1. The general statement

Premises: non-relativistic motion, no spin, no external field. The nuclei are labelled, and no exchange symmetry is imposed on the wave function. Overall translation is removed, and the electrons are measured from the centre of mass of the nuclei. Then

H = T_nuc + H_el,
H_el = Σ p²/(2m_e) + (Σ p)²/(2M) + potential energy.

The sums run over the electron momenta p, and M is the total nuclear mass. T_nuc is the kinetic energy of the nuclei relative to their centre of mass, with derivatives taken at fixed space-frame electron coordinates. H_el is invariant under a joint rotation of all particles, so in a frame that turns with the nuclei it does not depend on the orientation of that frame.

Nucleus A has mass m_A, body-frame position r_A and reference position r_A⁰. The reference shape is nonlinear. The Eckart frame is defined by

Σ m_A r_A = 0,   Σ m_A r_A⁰ × r_A = 0.

The allowed displacements are √m_A (r_A − r_A⁰) = Σ_k e_Ak Q_k, with constant vectors obeying Σ_A e_Ak·e_Al = δ_kl. Put P_k = −iħ ∂/∂Q_k. Watson's Hamiltonian, with the electrons referred to the body axes α, β = x, y, z, is

T_nuc = ½ Σ_αβ μ_αβ (J − π − L)_α (J − π − L)_β + ½ Σ_k P_k² − (ħ²/8) Σ_α μ_αα.   (1)

Here

π_α = Σ_kl ζ^α_kl Q_k P_l,   ζ^α_kl = Σ_A (e_Ak × e_Al)_α,
μ = (I″)⁻¹ I⁰ (I″)⁻¹,   I″ = I⁰ + ½ Σ_k (∂I/∂Q_k)₀ Q_k.   (2)

I is the inertia tensor of the nuclei and I⁰ its reference value; I″ must be invertible. The last term of (1) is called the Watson term.

Conventions:
• J is the total angular momentum. It acts on the orientation at fixed Q and fixed body-frame electron coordinates, and [J_x, J_y] = −iħJ_z.
• L is the electronic orbital angular momentum. It acts on the body-frame electron coordinates, and [L_x, L_y] = +iħL_z.
• Components of any two different operators among J, π and L commute.
• The wave function Φ on which (1) acts has the nuclear volume element dτ dQ₁ dQ₂ …, where dτ is the invariant measure on orientations. The Cartesian wave function is written Ψ.

2. Three nuclei in the Eckart frame

Three is the smallest number of nuclei with a nonlinear shape. Take a model of H₂O with masses m_H = 1 amu and m_O = 16 amu, an assumed bond length r₀ = 1.0 Å and an assumed bond angle θ = 105°. The mass-weighted Jacobi vectors are

ρ₁ = √(m_H/2) (r_H2 − r_H1),
ρ₂ = √(2m_H m_O/M) [r_O − ½(r_H1 + r_H2)],   M = 2m_H + m_O.

They follow from the mass-weighted positions by an orthogonal transformation. Hence T_nuc is −ħ²/2 times the flat Laplacian in their six components, and the mass-weighted sums over nuclei in section 1 become plain sums over ρ₁ and ρ₂.

Put y along the bisector and z normal to the molecular plane. The reference vectors are ρ₁⁰ = (a, 0, 0) and ρ₂⁰ = (0, b, 0), with

a = √(2m_H) r₀ sin(θ/2),   b = √(2m_H m_O/M) r₀ cos(θ/2).

Write a = s₀ cos χ and b = s₀ sin χ. Then I⁰ = diag(b², a², s₀²).

Let ρ₁ = (x₁, y₁, z₁) and ρ₂ = (x₂, y₂, z₂) in the body frame. The rotational Eckart condition reads z₁ = z₂ = 0 and a y₁ = b x₂. Its general solution is

x₁ = s cos χ − v sin χ,   y₁ = −w sin χ,
x₂ = −w cos χ,   y₂ = s sin χ + v cos χ.   (3)

Since ρ₁² + ρ₂² = s² + v² + w², the coordinates Q = (s − s₀, v, w) are orthonormal. At v = w = 0, s scales the reference triangle. The coordinate v changes its shape and keeps it isosceles, and w skews it.

All displacement vectors lie in the plane, so ζ^x = ζ^y = 0. Their cross products, read from (3), give ζ^z_sv = ζ^z_sw = 0 and ζ^z_vw = sin²χ + cos²χ = 1. Therefore

π_x = π_y = 0,   π_z = vP_w − wP_v.   (4)

3. Motion in a fixed plane

First confine the nuclei to a space-fixed plane. Four coordinates remain: s, v, w and the angle φ of the body frame. In this section J, π and L mean the z components.

Form ξ₁ = x₁ + iy₁ and ξ₂ = x₂ + iy₂, and make the unitary change

Z = ξ₁ cos χ − iξ₂ sin χ,   Y = −ξ₁ sin χ − iξ₂ cos χ.

With the body components (3), Z = s and Y = v + iw. Space-frame components carry an extra factor e^(iφ), so in the space frame

Z = s e^(iφ),   Y = (v + iw) e^(iφ).   (5)

The Eckart angle is thus the polar angle of Z, defined for s > 0.

A unitary change preserves the flat Laplacian ∇₄². Use polar coordinates for Z and Cartesian coordinates for Y:

∇₄² = ∂_s² + (1/s)∂_s + (1/s²)∂_φ² + ∂_v² + ∂_w².

Here ∂_φ is taken at fixed space-frame Y and fixed space-frame electron positions. Raising φ by dφ under these conditions turns the body-frame pair (v, w), and the body-frame electron positions, by −dφ. The chain rule gives

−iħ ∂_φ (space-frame variables fixed) = J − π − L,

where J is −iħ ∂_φ at fixed body-frame variables. J turns all particles together, so it is the total angular momentum. Thus

T_nuc Ψ = [−(ħ²/2)(∂_s² + (1/s)∂_s + ∂_v² + ∂_w²) + (J − π − L)²/(2s²)] Ψ.   (6)

The volume element is s ds dφ dv dw. Absorb the factor s by Φ = √s Ψ, and use

√s (∂_s² + (1/s)∂_s)(Φ/√s) = ∂_s²Φ + Φ/(4s²).

The operator acting on Φ is

T_nuc = (J − π − L)²/(2s²) + ½(P_s² + P_v² + P_w²) − ħ²/(8s²).   (7)

This has the form (1) with one rotation axis and μ_zz = 1/s². The terms −π and −L come from the chain rule, and the Watson term comes from the change of volume element.

4. Releasing the plane

Define

D = x₁y₂ − y₁x₂ = ½(s² − v² − w²) sin 2χ + sv cos 2χ,

which is proportional to the area of the triangle. Choose z along ρ₁ × ρ₂, so that D > 0. Since s = 0 would give D ≤ 0, Z does not vanish, and s > 0 fixes the remaining angle. The domain s > 0, D > 0 covers each non-collinear configuration once.

Turn the frame by small angles dγ_x, dγ_y, dγ_z about its own axes. The turn dγ_z moves the vectors within the plane, as dφ does in (5). The other two move each vector along z by y dγ_x − x dγ_y. The two kinds of motion are orthogonal, so the squared length element is

ds² + s² dγ_z² + (dv − w dγ_z)² + (dw + v dγ_z)² + Σ_αβ (I∥)_αβ dγ_α dγ_β.   (8)

The last sum runs over x and y, and I∥ is the in-plane block of I:

I_xx = y₁² + y₂²,   I_yy = x₁² + x₂²,   I_xy = −(x₁y₁ + x₂y₂).

Its determinant is D² and its trace is s² + v² + w². By (8) the volume element is sD ds dv dw dτ.

A rotation of the nuclei alone equals a rotation of all particles followed by the opposite rotation of the electrons. Its generator is therefore J − L. The Laplace–Beltrami operator of (8) then gives

T_nuc Ψ = −½(ħ²/D) div₄(D grad₄ Ψ) + ½ Σ_αβ (I∥⁻¹)_αβ (J − L)_α (J − L)_β Ψ,   (9)

where div₄ and grad₄ are the in-plane operators of section 3, with div₄ grad₄ = ∇₄².

Now put Φ = √(sD) Ψ. D is independent of orientation and commutes with the second term of (9). In the first term the factor √D removes the weight D and adds the potential (ħ²/2)(∇₄²√D)/√D. From D = x₁y₂ − y₁x₂,

∇₄²D = 0,   |grad₄ D|² = s² + v² + w².

The added potential is therefore

−(ħ²/8)(s² + v² + w²)/D² = −(ħ²/8) tr I∥⁻¹.

The factor √s acts as in section 3. The operator acting on Φ is

T_nuc = ½ Σ_αβ (I∥⁻¹)_αβ (J − L)_α (J − L)_β + (J_z − π_z − L_z)²/(2s²)
        + ½(P_s² + P_v² + P_w²) − (ħ²/8)(tr I∥⁻¹ + 1/s²).   (10)

5. Comparison with the general statement

By (4), equation (10) equals (1) if μ consists of the blocks I∥⁻¹ and 1/s². This is now checked against (2).

Let X be the matrix with columns (x₁, y₁) and (x₂, y₂), and X₀ = diag(a, b). Write adj for the adjugate; on a symmetric matrix of this size it swaps the diagonal entries and reverses the sign of the other two. Then I∥ = adj(XXᵀ) and I_zz = tr(XXᵀ).

The Eckart condition a y₁ = b x₂ says that XX₀ᵀ is symmetric. Hence the reference value of XXᵀ plus half its linear part is

½(XX₀ᵀ + X₀Xᵀ) = XX₀ᵀ.

So the in-plane block of I″ is adj(XX₀ᵀ), and I″_zz = tr(XX₀ᵀ). In components,

I″_xx = b y₂,   I″_yy = a x₁,   I″_xy = s₀ w sin χ cos χ,   I″_zz = s₀ s.   (11)

Each entry is linear in Q. The determinant is ab D s₀ s, which is positive on the whole domain.

For the in-plane block use

(XX₀ᵀ)(X₀X₀ᵀ)⁻¹(X₀Xᵀ) = XXᵀ.

Taking adjugates shows that this block of I″(I⁰)⁻¹I″ is I∥, so the block of μ is I∥⁻¹. For the normal axis, μ_zz = s₀²/(s₀s)² = 1/s². Equations (10) and (1) are the same operator.

Three consequences follow.

• μ is not the inverse of the instantaneous inertia tensor: 1/μ_zz = I_zz − (v² + w²).
• π_z commutes with μ_zz, and μ_xz = μ_yz = 0. Placing μ between the two factors J − π − L in (1) gives the same operator.
• Exchange of the two H nuclei, followed by a half turn of the frame about y, sends w to −w and keeps s and v. A potential with this symmetry and a minimum at the reference shape has normal coordinates Q₁ = (s − s₀) cos η + v sin η, Q₂ = −(s − s₀) sin η + v cos η and Q₃ = w, for some angle η. Then ζ^z_13 = sin η and ζ^z_23 = cos η, so (ζ^z_13)² + (ζ^z_23)² = 1 for any such force field.

A check involving all three components of L: put one electron, at position r, in a p shell with real orbitals |p_α⟩ along the body axes, and take

Ψ = x₁|p_x⟩ + y₁|p_y⟩.

This is ρ₁·r times a function of |r|. It is a scalar, so J = 0. It is linear in the space-frame components of ρ₁, so T_nuc Ψ must vanish. Equation (9) gives two pairs of terms.

• The radial derivative in (6) gives −½(ħ²/s) cos χ |p_x⟩. Since (π_z + L_z)²Ψ = ħ² s cos χ |p_x⟩, the angular term in (6) cancels it.
• The weight D gives −½(ħ²/D)(y₂|p_x⟩ − x₂|p_y⟩). On these two orbitals Σ (I∥⁻¹)_αβ L_α L_β acts as the matrix ħ²(XXᵀ)⁻¹, and (XXᵀ)⁻¹ maps (x₁, y₁) to (y₂, −x₂)/D. The second term of (9) therefore cancels it.

6. A model solved in closed form

Return to the planar operator (7), with s > 0 and v, w unrestricted. Keep two electronic states: orbitals |p_x⟩ and |p_y⟩ along the body axes, centred on the nuclear centre of mass, with a common radial function that is independent of Q. Then

L|p_x⟩ = iħ|p_y⟩,   L|p_y⟩ = −iħ|p_x⟩.

So L = ħσ_y, with σ_y the Pauli matrix, and L² = ħ². T_nuc maps this two-state space into itself. A single real orbital has ⟨L⟩ = 0, so two is the smallest number of real orbitals on which the term linear in L acts.

Assume the electronic Hamiltonian

H_el = V + Δ (s₀²/s²) |p_y⟩⟨p_y|,
V = (ω²/8)(s − s₀²/s)² + ½Ω²(v² + w²).   (12)

The assumed parameters are the frequency ω of the s mode at the minimum, the common frequency Ω of v and w, and the electronic gap Δ at s = s₀. The two orbitals are the adiabatic states, and V is the lower Born–Oppenheimer surface. The orbitals do not depend on Q, so the P_k do not couple them; the non-adiabatic coupling is the term −(J − π)L/s² of (7).

Define

B = ħ²/(2s₀²),   g = Δ/B,   λ₀ = ħω/(4B).

Step 1: rotation and the pair (v, w). J and π commute with H and with each other. Their eigenvalues are ħj and ħℓ, with j and ℓ integers. The pair (v, w) is an isotropic two-dimensional oscillator of energy ħΩ(2n′ + |ℓ| + 1), n′ = 0, 1, 2, …. Put K = j − ℓ.

Step 2: the electron. The rotational term and the gap term are both proportional to 1/s². Their sum is (ħ²/2s²)W, with W = (K − σ_y)² + g|p_y⟩⟨p_y|. In the basis |p_x⟩, |p_y⟩,

W₁₁ = K² + 1,   W₂₂ = K² + 1 + g,   W₁₂ = 2iK,   W₂₁ = −2iK.   (13)

The eigenvalues are

κ± = K² + 1 + g/2 ± √(g²/4 + 4K²).   (14)

They are non-negative, because W is a sum of two non-negative operators. The eigenvectors do not depend on s, so P_s does not mix the two branches. By the Hellmann–Feynman theorem the weight of |p_y⟩ in the lower branch is

∂κ₋/∂g = ½[1 − g/√(g² + 16K²)].

Step 3: the s mode. The first part of V expands to ω²s²/8 + ħ²λ₀²/(2s²) − ħωλ₀/2. With λ = √(λ₀² + κ), the radial factor f(s) of Φ obeys

−(ħ²/2) f″ + [ħ²(λ² − ¼)/(2s²) + ω²s²/8] f = (E_s + ħωλ₀/2) f.   (15)

The −¼ is the Watson term. Equation (15) is the radial equation of a two-dimensional oscillator of frequency ω/2. The normalisable solutions with Ψ finite at s = 0 are

f = s^(λ + ½) exp(−ωs²/4ħ) L_n^(λ)(ωs²/2ħ),   n = 0, 1, 2, …,

where L_n^(λ) is an associated Laguerre polynomial. They have E_s + ħωλ₀/2 = (ħω/2)(2n + λ + 1).

The spectrum of the model is

E = ħω(n + ½) + ħΩ(2n′ + |ℓ| + 1) + ε(κ±),
ε(κ) = (ħω/2)[√(λ₀² + κ) − λ₀].   (16)

7. What each term of (1) does

The same problem in the space frame. Use space-fixed orbitals of angular momentum ±ħ, multiplied by e^(i(K ∓ 1)φ), and an oscillator state of angular momentum ħℓ in the space-frame Y. The angular kinetic energy is now −(ħ²/2s²)∂_φ², and the coupling sits in the gap term, which turns with the nuclei. In place of W one finds the matrix with

diagonal entries (K − 1)² + g/2 and (K + 1)² + g/2,   off-diagonal entries −g/2.

Its trace and determinant equal those of (13), so it gives (14) again.

The need for L. At g = 0 the electron does not feel the orientation of the nuclei. Equation (14) gives the two values (K − 1)² and (K + 1)²: the nuclei carry the total angular momentum less the electron's ±ħ. With L left out of (7), both values would be K².

The need for the Watson term. Keep g = 0 and replace V by ½Ω²(s² + v² + w²), which amounts to ω/2 = Ω and λ₀ = 0 in (15) and (16). Then

E = ħΩ(2n + 2n′ + |K ∓ 1| + |ℓ| + 2).

The lowest level is 2ħΩ, as required for four Cartesian oscillators. Dropping the Watson term replaces λ² by λ² + ¼, and the lowest level with f(0) = 0 would be (5/2)ħΩ.

The Born–Oppenheimer limit. For 4|K| < g and κ < λ₀², the square roots expand as

κ₋ = 1 + (1 − 4/g)K² + 16K⁴/g³ + …,
ε(κ) = Bκ − Bκ²/(4λ₀²) + ….

Keep the first term of ε and the first order in 1/g. At this order the Watson term's −B/4 is cancelled by +B/4 from the anharmonicity of V. The result is

ε(κ₋) ≈ B + B(1 − 4B/Δ)(j − ℓ)².   (17)

Compare this with perturbation theory on (1), with μ_zz at its reference value 1/s₀².

• The term ½μ_zz⟨L²⟩ = B is the diagonal correction. It is present although ⟨L⟩ = 0.
• The term ½μ_zz(J − π)² gives B(j − ℓ)². Its cross term −2Bjℓ is the Coriolis energy, with ζ = 1.
• The term −μ_zz(J − π)L gives, in second order, −(ħK/s₀²)² |⟨p_y|L|p_x⟩|²/Δ = −4B²K²/Δ.

The three contributions add up to (17). To first order in 1/g, the third is equivalent to raising the moment of inertia from s₀² to s₀² + 2ħ²/Δ. The increment is the electron's contribution to the moment of inertia.

8. Numbers

All values belong to the model. Energies are quoted as wavenumbers, E/(hc). The masses and the assumed geometry of section 2 give χ = 35.9° and

I⁰_xx = 0.6588 amu Å²,   B_x = ħ²/(2b²) = 25.59 cm⁻¹,
I⁰_yy = 1.259 amu Å²,   B_y = ħ²/(2a²) = 13.39 cm⁻¹,
I⁰_zz = 1.918 amu Å²,   B = 8.791 cm⁻¹.

At the reference shape the Watson term of (10) is −(B_x + B_y + B)/4 = −11.94 cm⁻¹. The planar operator (7) contains the part −B/4 = −2.198 cm⁻¹.

Assume ħω = 3600 cm⁻¹, ħΩ = 2500 cm⁻¹ and Δ = 40000 cm⁻¹. Then λ₀ = 102.4 and g = 4550. For n = n′ = ℓ = 0 the first two terms of (16) add up to 4300 cm⁻¹, and K = j.

The table gives ε in cm⁻¹ for the lower branch in four treatments:
• full, ε(κ₋);
• Watson term dropped, ε(κ₋ + ¼);
• adiabatic, with W₁₂ and W₂₁ dropped, ε(K² + 1);
• L dropped altogether, ε(K²).

K | full | no Watson term | adiabatic | no L
0 | 8.791 | 10.988 | 8.791 | 0
1 | 17.573 | 19.770 | 17.581 | 8.791
2 | 43.918 | 46.115 | 43.949 | 35.160
3 | 87.817 | 90.014 | 87.887 | 79.100
5 | 228.226 | 230.421 | 228.419 | 219.639
10 | 884.972 | 887.159 | 885.741 | 876.992

Watson term. It lowers the level K = 0 by 2.198 cm⁻¹ and the level K = 10 by 2.187 cm⁻¹. It changes the interval between them by 0.010 cm⁻¹.

Diagonal part of L. At K = 0 the term in L² raises the level by 8.791 cm⁻¹, to be compared with B in (17).

Non-adiabatic part of L. It vanishes at K = 0. At K = 10 it lowers the level by 0.769 cm⁻¹, against 0.773 cm⁻¹ from the second-order formula 4B²K²/Δ. It thus changes the interval from K = 0 to K = 10 by more than the Watson term does. The weight of |p_y⟩ at K = 10 is 1.93 × 10⁻⁵. The electronic moment of inertia 2ħ²/Δ is 0.00169 amu Å², a fraction 4/g = 8.79 × 10⁻⁴ of I⁰_zz.

The plot below shows how far each truncated treatment of the table lies from the full ε(κ₋), with K drawn as a continuous variable, ħω = 3600 cm⁻¹ and Δ = 40000 cm⁻¹. Dropping the Watson term gives an almost constant offset B/4, whereas the adiabatic error grows roughly as 4B²K²/Δ and overtakes it near K = √g/4 = 17. With L dropped altogether the error starts at about −B and passes through zero near K = √g/2 = 34, where the diagonal and non-adiabatic parts cancel.

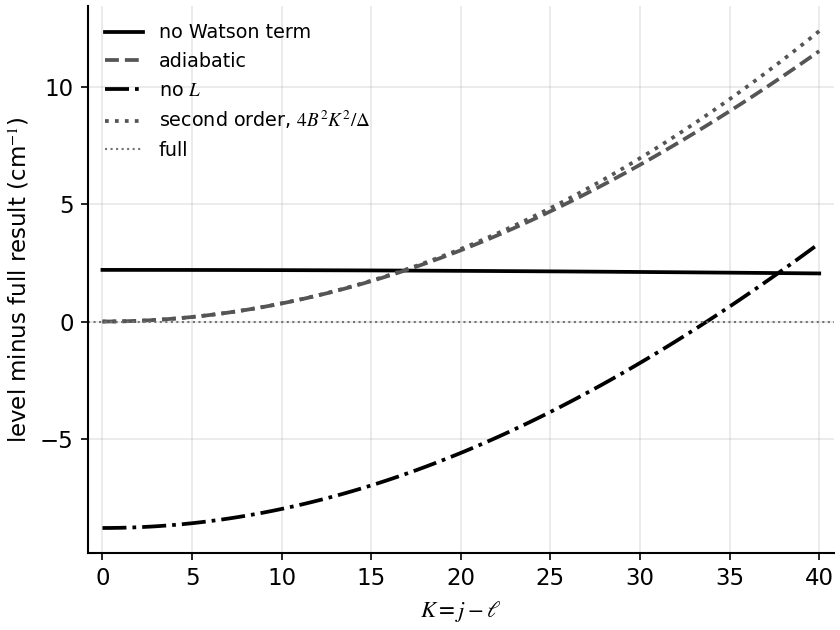

Coriolis term. For j = 2 and n = n′ = 0, the states ℓ = +1 and ℓ = −1 have K = 1 and K = 3. The state ℓ = +1 lies lower, by 70.24 cm⁻¹; the cross term −2Bjℓ alone gives 4Bj = 70.33 cm⁻¹. With π left out of (7), the two states would coincide.

9. Range of validity

Equation (10), and its identity with (1), hold under the premises of section 1 for the symmetric three-nucleus model of section 2, on the domain s > 0, D > 0. No expansion in the displacements and no separation of electronic from nuclear motion was used. The spectrum (16) requires in addition motion in a fixed plane, the two Q-independent orbitals and the assumed form (12). Equation (17) is the expansion of ε(κ₋) to first order in κ₋ and in 1/g, for 4|K| ≪ g and κ₋ ≪ λ₀².